# Metallurgical base width of a double-diffused transistor

## Problem 1: From dose and heat to a profile

**Lecturer:** A dose $Q$ (atoms per area) sits as a thin sheet at the surface $x=0$ of a semi-infinite crystal. No dopant crosses the surface afterwards. The diffusivity $D(t)$ may change with time, but not with depth or concentration. Find the profile after heating, and then the budgets of a base and an emitter diffused one after the other.

**Solution**

**Student:** The temperature changes between the steps. Do I need a new solution for each step?

**Lecturer:** Define the budget $T=\int D\,dt$, which has the unit of an area. Since $dT=D\,dt$, the diffusion equation $\partial C/\partial t=D\,\partial^2C/\partial x^2$ becomes

$$\frac{\partial C}{\partial T}=\frac{\partial^2 C}{\partial x^2}.$$

Time and temperature now enter through $T$ alone. Try the Gaussian

$$C(x)=\frac{Q}{\sqrt{\pi T}}\,e^{-x^2/4T}.$$

**Student:** Differentiating with respect to $T$ gives $C\left(\frac{x^2}{4T^2}-\frac{1}{2T}\right)$. Two derivatives in $x$ give the same expression. The slope at $x=0$ is zero, so no dopant leaves. And the dose?

**Lecturer:** $\int_0^\infty e^{-x^2/4T}dx=\sqrt{\pi T}$, so the integral of $C$ is $Q$ at every $T>0$. As $T\to0$ the profile contracts to the initial sheet. All the conditions are met, and the surface value is $N_0=Q/\sqrt{\pi T}$.

**Student:** Then the base budget is the base drive, and the emitter budget is the emitter drive.

**Lecturer:** The second half is right. The base dopant is still in the crystal during the emitter drive, so it collects budget there too. Let the base drive last $t_1$ with base diffusivity $D_1$. Let the emitter drive last $t_2$, with diffusivity $D_2$ for the base dopant and $D_P$ for the emitter dopant. If neither dopant alters the diffusivity of the other,

$$T_B=D_1t_1+D_2t_2,\qquad T_E=D_Pt_2.$$

The surface values after both steps are

$$N_{B0}=\frac{Q_B}{\sqrt{\pi T_B}},\qquad N_E=\frac{Q_E}{\sqrt{\pi T_E}}.$$

## Problem 2: The collector junction

**Lecturer:** Acceptors with the profile $C_B(x)=N_{B0}e^{-x^2/4T_B}$ lie in a crystal with uniform donor concentration $N_C<N_{B0}$. Find the depth at which the two concentrations are equal. Leave out the emitter donors for now.

**Solution**

**Student:** Is a junction not where the electric field peaks?

**Lecturer:** We want the metallurgical junction, defined by equal total donor and acceptor concentrations. That definition needs no carrier statistics and no applied voltage. Set $C_B(x_{jc})=N_C$ and take the logarithm:

$$x_{jc}^2=4T_B\ln\frac{N_{B0}}{N_C}.$$

**Student:** Could there be a second crossing?

**Lecturer:** No. For $x>0$ the profile $C_B$ falls strictly from $N_{B0}$ to zero, so it passes $N_C$ once.

## Problem 3: The emitter junction

**Lecturer:** Add donors with the profile $C_E(x)=N_Ee^{-x^2/4T_E}$, where $N_E>N_{B0}$ and $T_E<T_B$. Neglect $N_C$ and find the depth $x_{je}$ at which emitter and base concentrations are equal.

**Solution**

**Student:** I would copy the last answer and put $N_{B0}$ in place of $N_C$: $x^2=4T_E\ln(N_E/N_{B0})$.

**Lecturer:** That treats the base as uniform. Its concentration has fallen below $N_{B0}$ at the junction, so the emitter meets it deeper. Divide the two profiles:

$$\frac{C_E(x)}{C_B(x)}=\frac{N_E}{N_{B0}}\exp\left[-\frac{x^2}{4}\left(\frac1{T_E}-\frac1{T_B}\right)\right].$$

Define $T_*$ by

$$\frac1{T_*}=\frac1{T_E}-\frac1{T_B},\qquad T_*=\frac{T_ET_B}{T_B-T_E}.$$

The ratio equals one at

$$x_{je}^2=4T_*\ln\frac{N_E}{N_{B0}}=\frac{4T_ET_B}{T_B-T_E}\ln\frac{N_E}{N_{B0}}.$$

**Student:** And $T_*>T_E$, so this is indeed deeper than my guess. But suppose the emitter dopant diffuses faster than the base dopant. Does that not break $T_E<T_B$?

**Lecturer:** Not by itself. The budgets decide, and the base has its own earlier drive. From Problem 1, the condition reads

$$(D_P-D_2)\,t_2<D_1t_1.$$

**Student:** What if I violate it and keep $N_E>N_{B0}$?

**Lecturer:** For $T_E\ge T_B$ the exponent in the ratio is zero or positive. The ratio then stays above one at every depth, donors outnumber acceptors everywhere, and there is no base.

## Problem 4: The base width and its sign

**Lecturer:** Write the base width from the two junctions. Then find the condition, in terms of concentrations, under which it is positive.

**Solution**

**Student:** The width is the difference:

$$W=x_{jc}-x_{je}=2\sqrt{T_B\ln\frac{N_{B0}}{N_C}}-2\sqrt{\frac{T_ET_B}{T_B-T_E}\ln\frac{N_E}{N_{B0}}}.$$

For the sign I have to compare two square roots.

**Lecturer:** Compare concentrations instead. Let $N_J=C_B(x_{je})$ be the base concentration at the emitter junction. Because $C_B$ falls with depth, $x_{je}<x_{jc}$ is equivalent to $N_J>N_C$. To get $N_J$, use

$$\frac{x_{je}^2}{4T_B}=\frac{T_E}{T_B-T_E}\ln\frac{N_E}{N_{B0}}.$$

Therefore

$$N_J=N_{B0}\left(\frac{N_{B0}}{N_E}\right)^{T_E/(T_B-T_E)}>N_C.$$

**Student:** So as $T_E$ approaches $T_B$ from below, with the surface values held fixed, the exponent grows without bound and $N_J$ goes to zero.

**Lecturer:** Yes. The formula's base closes before the two budgets become equal.

## Problem 5: What the two neglected terms do

**Lecturer:** Keep all three concentrations. Decide when two junctions exist, show how the true width compares with $W$, and find the leading shifts.

**Solution**

**Student:** You dropped $N_C$ at one junction and the emitter at the other. Perhaps the two errors cancel.

**Lecturer:** They cannot. Let

$$g(x)=C_E(x)+N_C-C_B(x),$$

the net donor concentration. The base is the region $g<0$. There $C_B>C_E$, which requires $x>x_{je}$. There also $C_B>N_C$, which requires $x<x_{jc}$. The true base lies inside the interval given by the formula. At its edges $C_B=C_E+N_C$, which exceeds each term separately, so both edges lie strictly inside. Both errors make $W$ too large.

**Student:** That assumes there is a region with $g<0$.

**Lecturer:** Then test for it. The derivative is

$$g'(x)=\frac x2\left[\frac{C_B(x)}{T_B}-\frac{C_E(x)}{T_E}\right].$$

Its sign depends on whether $C_E/C_B$ is above or below $T_E/T_B$. The ratio $C_E/C_B$ starts above one and falls strictly to zero, while $T_E/T_B$ is below one. So $g$ falls first and rises afterwards, with a single minimum at

$$x_m^2=4T_*\ln\frac{N_ET_B}{N_{B0}T_E}.$$

Putting $C_E=C_BT_E/T_B$ into $g$ gives

$$g(x_m)=N_C-C_B(x_m)\left(1-\frac{T_E}{T_B}\right).$$

At the surface $g=N_E-N_{B0}+N_C>0$, and far inside $g\to N_C>0$. Two junctions therefore exist exactly when

$$C_B(x_m)\left(1-\frac{T_E}{T_B}\right)>N_C.$$

**Student:** Now the size of the errors, please, and not just their sign.

**Lecturer:** At $x_{je}$ both dopant profiles equal $N_J$, and the slope of $C_E-C_B$ is $-x_{je}N_J/(2T_*)$. A shift $\delta_e$ must make up for the missing $N_C$. To first order in $N_C$,

$$\delta_e=\frac{2T_*}{x_{je}}\frac{N_C}{N_J}\quad\text{(deeper)}.$$

At $x_{jc}$ the missing term is the emitter tail $C_E(x_{jc})$, and the slope of $C_B$ is $-x_{jc}N_C/(2T_B)$. To first order in the tail,

$$\delta_c=\frac{2T_B}{x_{jc}}\frac{C_E(x_{jc})}{N_C}\quad\text{(shallower)}.$$

The corrected width is $W-\delta_e-\delta_c$.

## Problem 6: A phosphorus emitter in a boron base

**Lecturer:** Take a silicon model with an n-type collector of $N_C=$ 10¹⁶ cm$^{-3}$. The boron dose is 10¹⁴ cm$^{-2}$ and the phosphorus dose is 5 × 10¹⁵ cm$^{-2}$. The base drive lasts 3600 s and the emitter drive 1800 s. Both dopants are described by effective Gaussian profiles with these assumed constant diffusivities:

| Dopant and step | Assumed diffusivity (cm$^2$/s) |
|---|---|
| Boron, base drive, $D_1$ | 4 × 10⁻¹³ |
| Boron, emitter drive, $D_2$ | 10⁻¹³ |
| Phosphorus, emitter drive, $D_P$ | 2 × 10⁻¹³ |

Find the base width and check it against the full balance of concentrations.

**Solution**

**Student:** Why "effective"?

**Lecturer:** One constant diffusivity stands for each dopant in each step. That is a premise of the model, and the widths below are the model's. Start with the budgets and surface values from Problem 1.

| Quantity | Boron base | Phosphorus emitter |
|---|---|---|
| Budget (cm$^2$) | 1.62 × 10⁻⁹ | 3.60 × 10⁻¹⁰ |
| Surface value (cm$^{-3}$) | 1.40 × 10¹⁸ | 1.49 × 10²⁰ |

**Student:** Phosphorus has the larger diffusivity in the shared step, yet $T_E<T_B$, thanks to the base drive. And $N_E>N_{B0}$. So the formulas apply.

**Lecturer:** Insert the values:

- $T_*=$ 4.63 × 10⁻¹⁰ cm$^2$
- $x_{je}=$ 929.3 nm
- $x_{jc}=$ 1790 nm
- $W=$ 860.4 nm

**Student:** I want to see the base survive the check from Problem 5.

**Lecturer:** The left side of the condition, $C_B(x_m)(1-T_E/T_B)$, is 1.87 × 10¹⁷ cm$^{-3}$, which exceeds $N_C$. Two junctions exist. The concentration at the emitter crossing is $N_J=$ 3.70 × 10¹⁷ cm$^{-3}$, and the shifts are $\delta_e=$ 2.69 nm and $\delta_c=$ 5.89 × 10⁻⁴ nm.

**Student:** So the collector doping at the emitter junction matters more here than the emitter tail at the collector junction.

**Lecturer:** In this recipe, yes. Solving $g(x)=0$ numerically puts the junctions at 932.0 nm and 1790 nm. The full width is 857.7 nm, and the corrected formula gives 857.7 nm.

## Problem 7: Choosing the emitter drive

**Lecturer:** Keep the doses, the base drive and the assumed diffusivities. Find an emitter drive time $t$ that brings the formula's base width to 600 nm.

**Solution**

**Student:** I keep $x_{jc}$ from Problem 6, set $x_{je}$ to the difference, and solve for $T_E$.

**Lecturer:** The longer drive also moves the boron, so $x_{jc}$ changes. Both surface values change as well, because the doses are fixed. Everything must follow $t$:

$$T_E=D_Pt,\qquad T_B=D_1t_1+D_2t,$$

$$\frac{N_E}{N_{B0}}=\frac{Q_E}{Q_B}\sqrt{\frac{T_B}{T_E}},\qquad \frac{N_{B0}}{N_C}=\frac{Q_B}{N_C\sqrt{\pi T_B}}.$$

Put these into $W$ from Problem 4. The result is one equation, $W(t)=$ 600 nm, for the single unknown $t$.

**Student:** How do you know it has a solution?

**Lecturer:** At the original time the width is 860 nm, above the target. At twice that time it is 428 nm, below the target. The difference $T_B-T_E$ is linear in $t$ and positive at both ends, so it is positive in between. There $W(t)$ is continuous and must pass through the target. The numerical root is

$$t=t_{\text{new}},$$

with $t_{\text{new}}=$ 2883 s.

**Student:** And where are the junctions now?

**Lecturer:** The formula puts the emitter junction at 1242 nm and the collector junction at 1842 nm. Compared with Problem 6, both have moved deeper, the emitter junction by 313 nm and the collector junction by 52.8 nm. The emitter junction moves farther, and the base narrows.

The plot below shows both junction depths from the formula against the emitter drive time $t$, with the doses, $N_C$, the base drive and the diffusivities held at their values from Problem 6. The vertical gap between the curves is $W$, which shrinks from 860 nm at the original time to 600 nm at $t_{\text{new}}$. Where the curves meet, the formula's base closes.

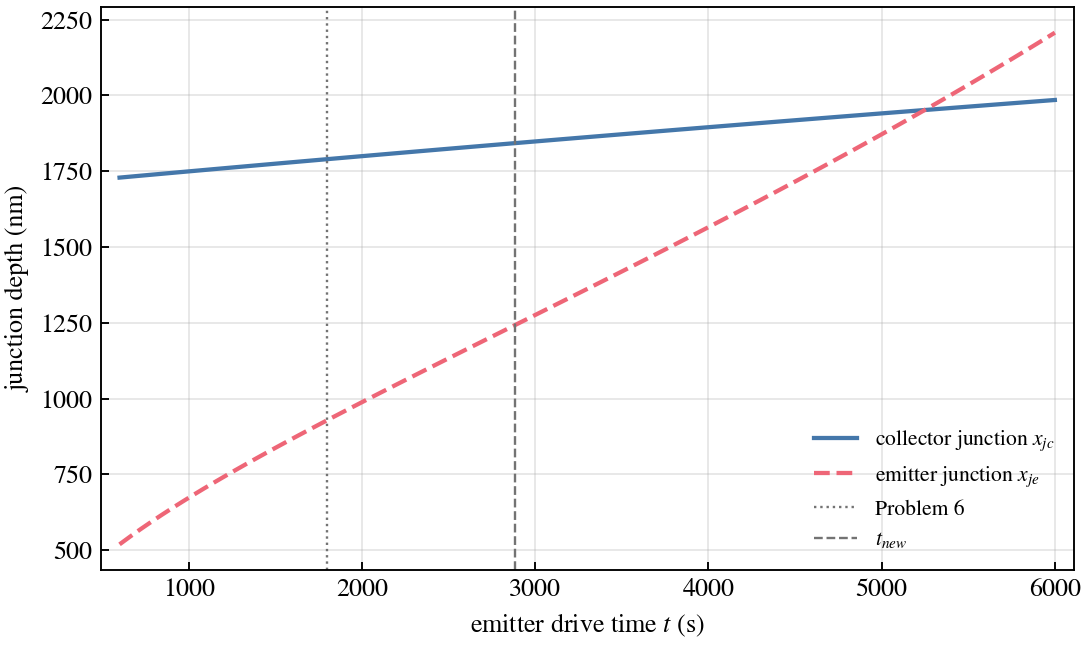

**Student:** By Problem 5 the true width must still be below the target.

**Lecturer:** It is. The full balance at the new time gives 588.8 nm, which is 11.2 nm short of the target. The shortfall is larger than the 2.75 nm of Problem 6. The emitter now meets the base at a lower concentration, $N_J=$ 1.45 × 10¹⁷ cm$^{-3}$, so the same $N_C$ is a larger fraction of it.